\section*{The Fourier transform of a power law in $d$ dimensions}

The function $r^{-a}$ is not absolutely integrable over $d$-dimensional space for any real exponent $a$: the radial integral $\int_0^\infty r^{d-1-a}\,dr$ diverges at infinity for $a\le d$ and at the origin for $a\ge d$. Its Fourier transform therefore needs a definition before it can be calculated. We give that definition, calculate the transform for $0<a<d$, and extend it to the other exponents. We then show what the extended result means for an interaction with a finite core, and apply it to a model layer of potassium adatoms on copper.

\subsection*{1. Conventions and premises}

The dimension $d$ is a positive integer, $r=|\mathbf r|$ and $k=|\mathbf k|$. For an integrable function the transform and its inverse are
\begin{equation}
\hat f(\mathbf k)=\mathrm{FT}[f]=\int e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)\,d^dr,
\qquad
f(\mathbf r)=\int e^{i\mathbf k\cdot\mathbf r}\hat f(\mathbf k)\,\frac{d^dk}{(2\pi)^d},
\label{eq:ft}
\end{equation}
where the second formula requires $\hat f$ to be integrable too.

A \emph{test function} $\varphi$ is a smooth function that falls, together with all its derivatives, faster than any inverse power at infinity. Its transform is again a test function. A \emph{tempered distribution} $T$ is a continuous linear rule that assigns a number $\langle T,\varphi\rangle$ to each test function. A locally integrable function $f$ of at most polynomial growth defines such a rule through $\langle f,\varphi\rangle=\int f\varphi$. The transform of a distribution is defined by moving the transform onto the test function:
\begin{equation}
\langle \hat T,\varphi\rangle=\langle T,\hat\varphi\rangle,
\qquad
\hat\varphi(\mathbf r)=\int e^{-i\mathbf k\cdot\mathbf r}\varphi(\mathbf k)\,d^dk .
\label{eq:def}
\end{equation}
For an integrable function, exchanging the two integrations shows that this agrees with \eqref{eq:ft}. A limit of distributions means the limit of $\langle T,\varphi\rangle$ for each $\varphi$, so by \eqref{eq:def} limits commute with the transform.

The delta distribution and its repeated Laplacians act as $\langle\nabla^{2n}\delta,\varphi\rangle=\nabla^{2n}\varphi(0)$, where $n=0,1,2,\dots$ here and below. Each Laplacian applied to $\hat\varphi$ brings down a factor $-k^2$ under the integral, and hence
\begin{equation}
\mathrm{FT}[\nabla^{2n}\delta]=(-k^2)^n .
\label{eq:delta}
\end{equation}

We use two standard integrals. The first is the transform of a Gaussian, a product of $d$ one-dimensional Gaussian integrals:
\begin{equation}
\mathrm{FT}\bigl[e^{-tr^2}\bigr]=\Bigl(\frac{\pi}{t}\Bigr)^{d/2}e^{-k^2/(4t)},\qquad t>0 .
\label{eq:gauss}
\end{equation}
The second is Euler's integral $\Gamma(s)=\int_0^\infty u^{s-1}e^{-u}\,du$ for $\mathrm{Re}\,s>0$. The recurrence $\Gamma(s+1)=s\Gamma(s)$ continues it to a function with simple poles at $s=-n$ and no zeros. Evaluating \eqref{eq:gauss} at $k=0$ and $t=1$ in polar coordinates gives $\pi^{d/2}=S_d\,\Gamma(d/2)/2$, so the area of the unit sphere is
\begin{equation}
S_d=\frac{2\pi^{d/2}}{\Gamma(d/2)},\qquad S_1=2,\quad S_2=2\pi,\quad S_3=4\pi .
\label{eq:sphere}
\end{equation}

\subsection*{2. The transform for $0<\mathrm{Re}\,a<d$}

We allow $a$ to be complex, with $r^{-a}=e^{-a\ln r}$. For $\mathrm{Re}\,a<d$ this function is locally integrable and so defines a distribution as it stands. The plan is to write it as a sum of Gaussians and to transform each of them. Substituting $u=tr^2$ in Euler's integral gives, for $\mathrm{Re}\,a>0$ and $r>0$,
\begin{equation}
r^{-a}=\frac{1}{\Gamma(a/2)}\int_0^\infty t^{a/2-1}e^{-tr^2}\,dt .
\label{eq:super}
\end{equation}
Multiply by $\hat\varphi(\mathbf r)$ and integrate over $\mathbf r$. Fubini's theorem allows the two integrations to be exchanged if the integral of the absolute value is finite. That integral is a constant times $\int r^{-\mathrm{Re}\,a}|\hat\varphi|\,d^dr$, which is finite because $\mathrm{Re}\,a<d$. After the exchange, \eqref{eq:def} and \eqref{eq:gauss} apply to each Gaussian:
\begin{equation}
\langle r^{-a},\hat\varphi\rangle
=\frac{\pi^{d/2}}{\Gamma(a/2)}\int_0^\infty dt\;t^{(a-d)/2-1}\int e^{-k^2/(4t)}\varphi(\mathbf k)\,d^dk .
\label{eq:paired}
\end{equation}
For $k>0$ the integral over $t$ follows from the substitution $u=k^2/(4t)$, for which $|dt/t|=|du/u|$:
\begin{equation}
\begin{aligned}
\int_0^\infty t^{(a-d)/2-1}e^{-k^2/(4t)}\,dt
&=\Bigl(\frac{k^2}{4}\Bigr)^{(a-d)/2}\int_0^\infty u^{(d-a)/2-1}e^{-u}\,du\\
&=2^{d-a}\,\Gamma\Bigl(\frac{d-a}{2}\Bigr)k^{a-d}.
\end{aligned}
\label{eq:tint}
\end{equation}
It converges because $\mathrm{Re}\,a<d$. Doing it first in \eqref{eq:paired} is a second exchange of integrations, which is allowed because $\int k^{\mathrm{Re}\,a-d}|\varphi|\,d^dk$ is finite for $\mathrm{Re}\,a>0$. Since $\varphi$ was arbitrary,
\begin{equation}
\boxed{\;\mathrm{FT}[r^{-a}]=C_d(a)\,k^{a-d},\qquad
C_d(a)=\pi^{d/2}\,2^{d-a}\,\frac{\Gamma\bigl((d-a)/2\bigr)}{\Gamma(a/2)}\;}
\label{eq:main}
\end{equation}
in the strip $0<\mathrm{Re}\,a<d$. Both sides have the dimension of a length to the power $d-a$. The exponent $d-a$ lies in the same strip, so the formula can be applied a second time. The gamma functions then cancel and leave $C_d(a)\,C_d(d-a)=(2\pi)^d$, the factor required by the inverse transform in \eqref{eq:ft}.

\subsection*{3. Giving $r^{-a}$ a meaning for larger exponents}

For $\mathrm{Re}\,a\ge d$ the integral of $r^{-a}\chi(\mathbf r)$ is not absolutely convergent if the test function $\chi$ is nonzero at the origin. To isolate the divergence, let $\bar\chi(r)$ be the mean of $\chi$ over the sphere of radius $r$. For $\mathrm{Re}\,a<d$,
\begin{equation}
\langle r^{-a},\chi\rangle=S_d\int_0^\infty r^{d-1-a}\,\bar\chi(r)\,dr .
\label{eq:radial}
\end{equation}
Terms of odd degree in the Taylor expansion of $\chi$ cancel between opposite points of the sphere. Thus, for any integer $N\ge0$,
\begin{equation}
\bar\chi(r)=\sum_{j=0}^{N}c_j\,r^{2j}+O(r^{2N+2}).
\label{eq:taylor}
\end{equation}
To find $c_j$, apply the Laplacian $j$ times and set $r=0$. The Laplacian commutes with rotations and reflections, and hence with the averaging, so the left side gives $\nabla^{2j}\chi(0)$. On the right we use the radial form $\nabla^2=\partial_r^2+(d-1)r^{-1}\partial_r$, which gives
\begin{equation}
\nabla^2r^{2j}=4j\,\Bigl(j+\frac d2-1\Bigr)\,r^{2j-2}.
\label{eq:lap}
\end{equation}
After $j$ applications the lower powers have been annihilated and the higher ones vanish at the origin. The power $r^{2j}$ has become the constant $4^j\,j!\,\Gamma(j+d/2)/\Gamma(d/2)$. Therefore
\begin{equation}
c_j=b_j\,\nabla^{2j}\chi(0),\qquad
b_j=\frac{\Gamma(d/2)}{4^j\,j!\,\Gamma(j+d/2)} .
\label{eq:bj}
\end{equation}
In two dimensions $b_j=1/[4^j(j!)^2]$, and in three $b_j=1/(2j+1)!$.

Now split the integral \eqref{eq:radial} at an arbitrary length $\ell>0$. In the inner part, subtract the polynomial of \eqref{eq:taylor} and add it back, integrating the added powers in closed form:
\begin{equation}
\begin{aligned}
\langle r^{-a},\chi\rangle={}&S_d\int_\ell^\infty r^{d-1-a}\,\bar\chi\,dr
+S_d\int_0^\ell r^{d-1-a}\Bigl[\bar\chi-\sum_{j=0}^Nc_jr^{2j}\Bigr]dr\\
&+S_d\sum_{j=0}^N c_j\,\frac{\ell^{\,d+2j-a}}{d+2j-a}.
\end{aligned}
\label{eq:cont}
\end{equation}
For $\mathrm{Re}\,a<d$ this is a rearrangement, but its right side makes sense in a larger region. The first integral converges for every $a$, because $\bar\chi$ falls rapidly. The second converges for $\mathrm{Re}\,a<d+2N+2$, because the bracket is of order $r^{2N+2}$. Both are analytic in $a$, since differentiation with respect to $a$ inserts a factor $-\ln r$ that does not spoil the convergence. The last sum is analytic apart from simple poles.

We take \eqref{eq:cont} as the definition of $r^{-a}$, with $N$ chosen large enough. The identity theorem of complex analysis states that two functions, analytic apart from isolated poles on a connected region, agree throughout it if they agree on an open subset. All choices of $\ell$ and $N$ agree for $\mathrm{Re}\,a<d$, so the definition depends on neither. This is the \emph{analytic continuation} of $r^{-a}$ in the exponent.

If $\chi$ vanishes near the origin, every $c_j$ is zero and \eqref{eq:cont} is the ordinary integral. The continuation thus leaves the function unchanged away from the origin. Its poles lie at $a=d+2n$, and the term $j=n$ of the last sum, with \eqref{eq:bj}, gives their form:
\begin{equation}
r^{-d-2n-\epsilon}=-\frac{S_d\,b_n}{\epsilon}\,\nabla^{2n}\delta+O(1),\qquad\epsilon\to0 .
\label{eq:pole}
\end{equation}

\subsection*{4. Continuing the transform}

Written out with a test function, \eqref{eq:main} reads
\begin{equation}
\langle r^{-a},\hat\varphi\rangle=C_d(a)\,\langle k^{a-d},\varphi\rangle .
\label{eq:both}
\end{equation}
Define the left side by \eqref{eq:cont}, and define $k^{a-d}$ by the same construction in $\mathbf k$ space, with $d-a$ in place of $a$. Both sides are then analytic in the whole $a$ plane apart from isolated poles, and they agree in the strip. By the identity theorem they agree everywhere. Hence \eqref{eq:main} holds for every $a$, with two sets of points needing separate attention.

At $a=-2n$ the distribution $k^{a-d}$ has a simple pole, while $C_d(a)$ has a simple zero from $1/\Gamma(a/2)$. The product has a finite limit, and this limit is the transform. For example, as $a\to0$, equation \eqref{eq:pole} gives $k^{a-d}\simeq S_d\,\delta(\mathbf k)/a$, and $C_d(a)\simeq\pi^{d/2}2^d\,\Gamma(d/2)\,a/2$. With \eqref{eq:sphere} the product is
\begin{equation}
\mathrm{FT}[1]=(2\pi)^d\,\delta(\mathbf k).
\label{eq:one}
\end{equation}
At $a=d+2n$ both sides of \eqref{eq:both} have a pole. These exponents are treated in Section 5.

Four cases follow from $\Gamma(1/2)=\sqrt\pi$ and the recurrence, which gives $\Gamma(3/2)=\sqrt\pi/2$, $\Gamma(-1/2)=-2\sqrt\pi$ and $\Gamma(-3/2)=4\sqrt\pi/3$:
\begin{align}
d=3:&\quad \mathrm{FT}[r^{-1}]=4\pi^{3/2}\,\frac{\Gamma(1)}{\Gamma(1/2)}\,k^{-2}=\frac{4\pi}{k^2},
\label{eq:c31}\\
d=2:&\quad \mathrm{FT}[r^{-1}]=2\pi\,\frac{\Gamma(1/2)}{\Gamma(1/2)}\,k^{-1}=\frac{2\pi}{k},
\label{eq:c21}\\
d=2:&\quad \mathrm{FT}[r^{-3}]=\frac{\pi}{2}\,\frac{\Gamma(-1/2)}{\Gamma(3/2)}\,k=-2\pi k,
\label{eq:c23}\\
d=3:&\quad \mathrm{FT}[r^{-6}]=\frac{\pi^{3/2}}{8}\,\frac{\Gamma(-3/2)}{\Gamma(3)}\,k^3=\frac{\pi^2k^3}{12}.
\label{eq:c36}
\end{align}
The first two lie inside the strip, and the last two rest on the continuation.

The Laplacian provides a check on the signs. The relation $\nabla^2r^{-a}=a(a+2-d)\,r^{-a-2}$ holds between ordinary functions for $\mathrm{Re}\,a<-2$ and extends by continuation. Since $\nabla^2$ transforms into $-k^2$, the coefficients must obey
\begin{equation}
a(a+2-d)\,C_d(a+2)=-C_d(a).
\label{eq:rec}
\end{equation}
The recurrence of the gamma function shows that they do. For $d=2$ and $a=1$ this says $C_2(3)=-C_2(1)$, in agreement with \eqref{eq:c21} and \eqref{eq:c23}.

\subsection*{5. Logarithms at $a=d+2n$}

By \eqref{eq:pole}, the pole is concentrated at the origin. Subtracting it therefore leaves the function unchanged for $r>0$. We define the \emph{finite part}
\begin{equation}
\bigl[r^{-d-2n}\bigr]_\ell=\lim_{\epsilon\to0}\Bigl(\ell^{\,\epsilon}\,r^{-d-2n-\epsilon}+\frac{S_d\,b_n}{\epsilon}\,\nabla^{2n}\delta\Bigr).
\label{eq:fp}
\end{equation}
The factor $\ell^{\,\epsilon}$ gives the two terms the same dimension. With the same $\ell$ in \eqref{eq:cont}, the subtraction cancels the term $j=n$ of the last sum. The finite part is thus \eqref{eq:cont} at $a=d+2n$, with $N\ge n$ and that one term omitted.

Transforming \eqref{eq:fp} with \eqref{eq:main} and \eqref{eq:delta} gives the limit of
\begin{equation}
\frac{\pi^{d/2}k^{2n}}{4^n}\Bigl(\frac{k\ell}{2}\Bigr)^{\epsilon}\,
\frac{\Gamma(-n-\epsilon/2)}{\Gamma(n+d/2+\epsilon/2)}
+\frac{S_d\,b_n}{\epsilon}\,(-k^2)^n .
\label{eq:eps}
\end{equation}
We expand each factor, writing $\psi=\Gamma'/\Gamma$ for the digamma function. The reflection formula $\Gamma(s)\Gamma(1-s)=\pi/\sin\pi s$ at $s=-n-\epsilon/2$ gives the first of three expansions:
\begin{align}
\Gamma(-n-\epsilon/2)&=-\frac{2(-1)^n}{n!\,\epsilon}\Bigl[1-\frac\epsilon2\,\psi(n+1)+O(\epsilon^2)\Bigr],\\
\frac{1}{\Gamma(n+d/2+\epsilon/2)}&=\frac{1}{\Gamma(n+d/2)}\Bigl[1-\frac\epsilon2\,\psi(n+d/2)+O(\epsilon^2)\Bigr],\\
(k\ell/2)^\epsilon&=1+\epsilon\ln(k\ell/2)+O(\epsilon^2).
\end{align}
By \eqref{eq:sphere} and \eqref{eq:bj}, $S_db_n=2\pi^{d/2}/[4^n\,n!\,\Gamma(n+d/2)]$. The leading factors in the first term of \eqref{eq:eps} therefore multiply to $-S_db_n(-k^2)^n/\epsilon$, which cancels the second term. The terms of order $\epsilon$ in the expansions leave
\begin{equation}
\boxed{\;\mathrm{FT}\bigl[r^{-d-2n}\bigr]_\ell=-S_d\,b_n\,(-k^2)^n
\Bigl[\ln\frac{k\ell}{2}-\frac{\psi(n+1)+\psi(n+d/2)}{2}\Bigr]\;}
\label{eq:log}
\end{equation}
The limit may be taken under the integral with a test function by dominated convergence: for $|\epsilon|\le1/2$ the quotient $|(k\ell)^\epsilon-1|/|\epsilon|$ is bounded by $|\ln k\ell|\,[(k\ell)^{1/2}+(k\ell)^{-1/2}]$, which is locally integrable for $d\ge1$.

With Euler's constant $\gamma$, the values $\psi(1)=-\gamma$ and $\psi(3/2)=2-\gamma-2\ln2$ give two cases with $n=0$:
\begin{align}
d=2:&\quad\mathrm{FT}[r^{-2}]_\ell=-2\pi\,\bigl[\ln(k\ell/2)+\gamma\bigr],\\
d=3:&\quad\mathrm{FT}[r^{-3}]_\ell=-4\pi\,\bigl[\ln(k\ell)+\gamma-1\bigr].
\end{align}
The finite part depends on $\ell$. Changing $\ell$ adds a multiple of $k^{2n}$ to \eqref{eq:log}, which by \eqref{eq:delta} is a term concentrated at $\mathbf r=0$. The coefficient of $k^{2n}\ln k$ is unaffected.

\subsection*{6. A power law with a finite core}

To connect the continued formula with convergent integrals, let $w(r)$ equal $r^{-a}$ for $r>\ell$ and zero for $r<\ell$. In the strip $0<\mathrm{Re}\,a<d$, its transform is \eqref{eq:main} minus the transform of the part inside $\ell$. That part involves the spherical mean of the plane wave. The Taylor series of the plane wave converges uniformly for $r\le\ell$, so \eqref{eq:bj} applies and gives the mean as $\sum_jb_j(-k^2r^2)^j$. Integrating term by term,
\begin{equation}
\hat w(k)=C_d(a)\,k^{a-d}-S_d\sum_{j=0}^\infty b_j\,(-k^2)^j\,\frac{\ell^{\,d+2j-a}}{d+2j-a}.
\label{eq:core}
\end{equation}
The factorials in $b_j$ make the series converge uniformly on bounded sets of $k$ and on closed bounded sets of $a$ that avoid the poles. The distribution $w$ is analytic for every $a$, because the origin has been removed. Pair both sides with a test function that vanishes outside a bounded region; the identity theorem then extends \eqref{eq:core} beyond the strip. For real $a>d$ with $a\ne d+2n$, the function $w$ is integrable and both sides are continuous in $k$, so \eqref{eq:core} holds point by point for the ordinary Fourier integral. As $a\to d+2n$, the first term and the term $j=n$ together equal $\ell^{-\epsilon}$ times \eqref{eq:eps}, and they are replaced by \eqref{eq:log}.

Now fill the core with any integrable radial function $v(r)$ that vanishes for $r>\ell$. By the same expansion it adds $\sum_jb_j(-k^2)^j\int v\,r^{2j}\,d^dr$, another power series in $k^2$. Neither $k^{a-d}$ with $a\ne d+2n$ nor $k^{2n}\ln k$ is such a series. The continued transform is therefore \emph{the part of the full transform that is not analytic at $\mathbf k=0$}. Its coefficient is fixed by the tail of the function and is the same for every core.

Equation \eqref{eq:core} also explains how the positive function $r^{-3}$ acquires the negative transform \eqref{eq:c23}. For $d<a<d+2$, subtract the value at $k=0$, which is the term $j=0$, and let $\ell\to0$. The terms with $j\ge1$ vanish, leaving
\begin{equation}
C_d(a)\,k^{a-d}=\int\frac{\cos(\mathbf k\cdot\mathbf r)-1}{r^a}\,d^dr,\qquad d<a<d+2 .
\label{eq:diff}
\end{equation}
The sine part of the plane wave has dropped out by symmetry. The integrand is nowhere positive: in this range the continued transform measures how far the transform falls below its value at $k=0$.

\subsection*{7. Illustration: dipolar repulsion of K adatoms on Cu}

\paragraph{The pair energy.} We model the copper as a grounded perfect conductor with a flat surface, and each potassium adatom as a point charge $q>0$ at height $h$ above it. The conductor is represented by an image charge $-q$ at depth $h$. We define the adatom dipole as $p=qh$, half the moment of the pair formed by charge and image, and take it to be independent of coverage. SI units are used.

The energy of an adatom with its own image does not depend on its lateral position and is omitted. The work to bring a second adatom to a lateral distance $r$ is $q$ times the potential of the first adatom and its image. We take the point-dipole limit $h\to0$ at fixed $p$, using $(r^2+4h^2)^{-1/2}=r^{-1}-2h^2r^{-3}+O(h^4)$:
\begin{equation}
U(r)=\frac{q^2}{4\pi\varepsilon_0}\Bigl[\frac1r-\frac{1}{\sqrt{r^2+4h^2}}\Bigr]\;\longrightarrow\;\frac{A}{r^3},
\qquad A=\frac{p^2}{2\pi\varepsilon_0}.
\label{eq:pair}
\end{equation}
A uniform layer of $\rho$ adatoms per unit area produces a field $q\rho/\varepsilon_0$ across the gap $h$. This raises the outside potential by $p\rho/\varepsilon_0$ and lowers the work function from its clean value $W_0$ to
\begin{equation}
W=W_0-\frac{q_e\,p\,\rho}{\varepsilon_0},
\label{eq:work}
\end{equation}
where $q_e$ is the elementary charge. For a nonuniform layer we define the local work function by \eqref{eq:work} with the local density.

\paragraph{The transformed interaction.} As a further premise, pairs closer than a distance $\ell$ are excluded from the interaction energy, and pairs farther apart are uncorrelated. The effective interaction $U_\ell$ is then $A/r^3$ for $r>\ell$ and zero inside. Equation \eqref{eq:core} with $d=2$, $a=3$ and \eqref{eq:c23} gives
\begin{equation}
\hat U_\ell(k)=\frac{2\pi A}{\ell}\,\bigl[1-k\ell+Q(k\ell)\bigr],
\qquad
Q(\xi)=\sum_{j=1}^\infty\frac{(-1)^{j+1}\,\xi^{2j}}{4^j\,(j!)^2\,(2j-1)} .
\label{eq:Uk}
\end{equation}
For $0<\xi\le1$ the terms of $Q$ alternate in sign and decrease in size, so $0<Q(\xi)<\xi^2/4$. The term linear in $k$ is $-2\pi Ak=-p^2k/\varepsilon_0$. It is the continued transform of $A/r^3$ and does not contain $\ell$.

\paragraph{Response to a periodic potential.} Let the adatoms be mobile and in equilibrium at temperature $T$, with a fixed mean density $\rho_0$. Apply a potential energy $V(\mathbf r)=V_1\cos kx$ per adatom, where $x$ is a coordinate along the surface. We take the free energy to be that of an ideal two-dimensional gas plus the pair energy and the applied potential:
\begin{equation}
\begin{aligned}
\mathcal F={}&\int\Bigl[k_BT\rho\Bigl(\ln\frac{\rho}{\rho_0}-1\Bigr)+V\rho\Bigr]d^2r\\
&+\frac12\iint\rho(\mathbf r)\,U_\ell(|\mathbf r-\mathbf r'|)\,\rho(\mathbf r')\,d^2r\,d^2r' .
\end{aligned}
\label{eq:free}
\end{equation}
We seek the response of the uniform state to first order in $V_1$, so we expand $\mathcal F$ to second order in the change of density. At that order different Fourier components do not couple, and it suffices to put $\rho=\rho_0+\rho_1\cos kx$.

The ideal-gas term changes by $k_BT(\rho-\rho_0)^2/(2\rho_0)$ per unit area. In the pair term, convolution with $U_\ell$ multiplies $\cos kx$ by $\hat U_\ell(k)$. The surface averages of $\cos kx$ and $\cos^2kx$ are $0$ and $1/2$. The free energy per unit area therefore changes by
\begin{equation}
\Delta f=\frac{\rho_1^2}{4\rho_0}\,M(k)+\frac{V_1\rho_1}{2},
\qquad M(k)=k_BT+\rho_0\,\hat U_\ell(k).
\label{eq:stiff}
\end{equation}
The energy $M(k)$ is the stiffness of the layer against a density wave. The uniform state is stable against small changes of density if $M>0$ at every wave number. Under this condition, minimising over $\rho_1$ and using \eqref{eq:work} gives the amplitudes of the density and of the local work function:
\begin{equation}
\frac{\rho_1}{\rho_0}=-\frac{V_1}{M(k)},
\qquad
W_1=\frac{q_e\,p\,\rho_0}{\varepsilon_0}\,\frac{V_1}{M(k)} .
\label{eq:resp}
\end{equation}

\paragraph{Numbers.} The model has two assumed parameters: a dipole given by $p/q_e=0.15$ nm, which is 7.20 debye, and an exclusion distance $\ell=1$ nm. The results that rest on them belong to the model and are not measured properties of K on Cu. The conditions are $\rho_0=0.2$ nm$^{-2}$, $T=300$ K, and an applied potential of amplitude $V_1=2$ meV and period $2\pi/k=30$ nm. For clean Cu(100) we use the compiled value $W_0=4.73$ eV (Patra 2017).

By \eqref{eq:work}, the uniform layer lowers the work function by 0.543 eV, to 4.19 eV. The strength of the repulsion \eqref{eq:pair} is $A=64.8$ meV\,nm$^3$. The reduced wave number is $k\ell=0.209$, which is below $1$, so the bound on $Q$ applies: the series sums to $Q=0.01096$, against the bound $(k\ell)^2/4=0.01097$. Equations \eqref{eq:Uk} and \eqref{eq:stiff} then give these contributions to the stiffness.

\begin{center}
\begin{tabular}{llr}
\hline
Contribution & Expression & Value (meV)\\
\hline
Thermal & $k_BT$ & $25.9$\\
Uniform repulsion & $2\pi A\rho_0/\ell$ & $81.4$\\
Continued transform of the tail & $-2\pi A\rho_0k$ & $-17.1$\\
Series in $k^2$ & $2\pi A\rho_0\,Q(k\ell)/\ell$ & $0.9$\\
\hline
Total & $M(k)$ & $91.1$\\
\hline
\end{tabular}
\end{center}

To check stability we need $M$ at all wave numbers. For $k\ell\le4$, the smallest stiffness given by \eqref{eq:Uk} and \eqref{eq:stiff} is 16 meV. For $k\ell>4$ we use the circular mean of the plane wave, the Bessel function $J_0(kr)$. Integrating the bound $|J_0(kr)|\le\sqrt{2/(\pi kr)}$ with $A/r^3$ over $r>\ell$ gives $|\hat U_\ell|\le(2\pi A/\ell)\sqrt{2/(9\pi)}$, so that $M$ is at least 4.2 meV there. Both values are positive, so \eqref{eq:resp} applies.

At the applied period the density is modulated by 2.19 percent of its mean, with its minima at the maxima of the potential, and the local work function is modulated with an amplitude $W_1=11.9$ meV. The term linear in $k$ is 19 times as large as the whole series in $k^2$ and has the opposite sign, so the layer is softer at this period than in the limit $k\to0$. Without the linear term the density modulation would be 1.85 percent. The transform $\mathrm{FT}[r^{-3}]=-2\pi k$ thus raises the response of the model layer by a factor of 1.19.

The plot below shows the stiffness $M(k)$ for $k\ell\le1$ at $\rho_0=0.2$ nm$^{-2}$ and $T=300$ K, with the assumed $p/q_e=0.15$ nm and $\ell=1$ nm, together with the results of omitting either the series in $k^2$ or the term linear in $k$. The full curve falls from $107.3$ meV at $k=0$ along the straight line set by the continued transform of the tail, and bends above it only as the series, which depends on the core, grows. Without the linear term the curve would start flat and rise, so the layer would become stiffer in this range instead of softer.

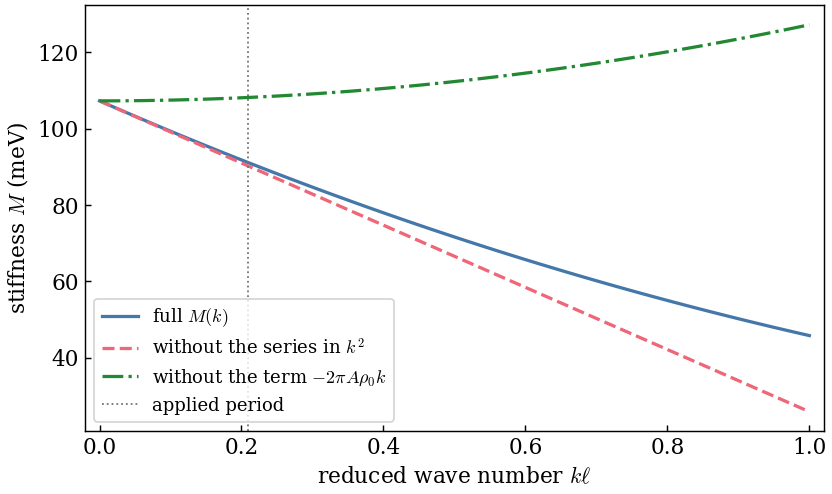

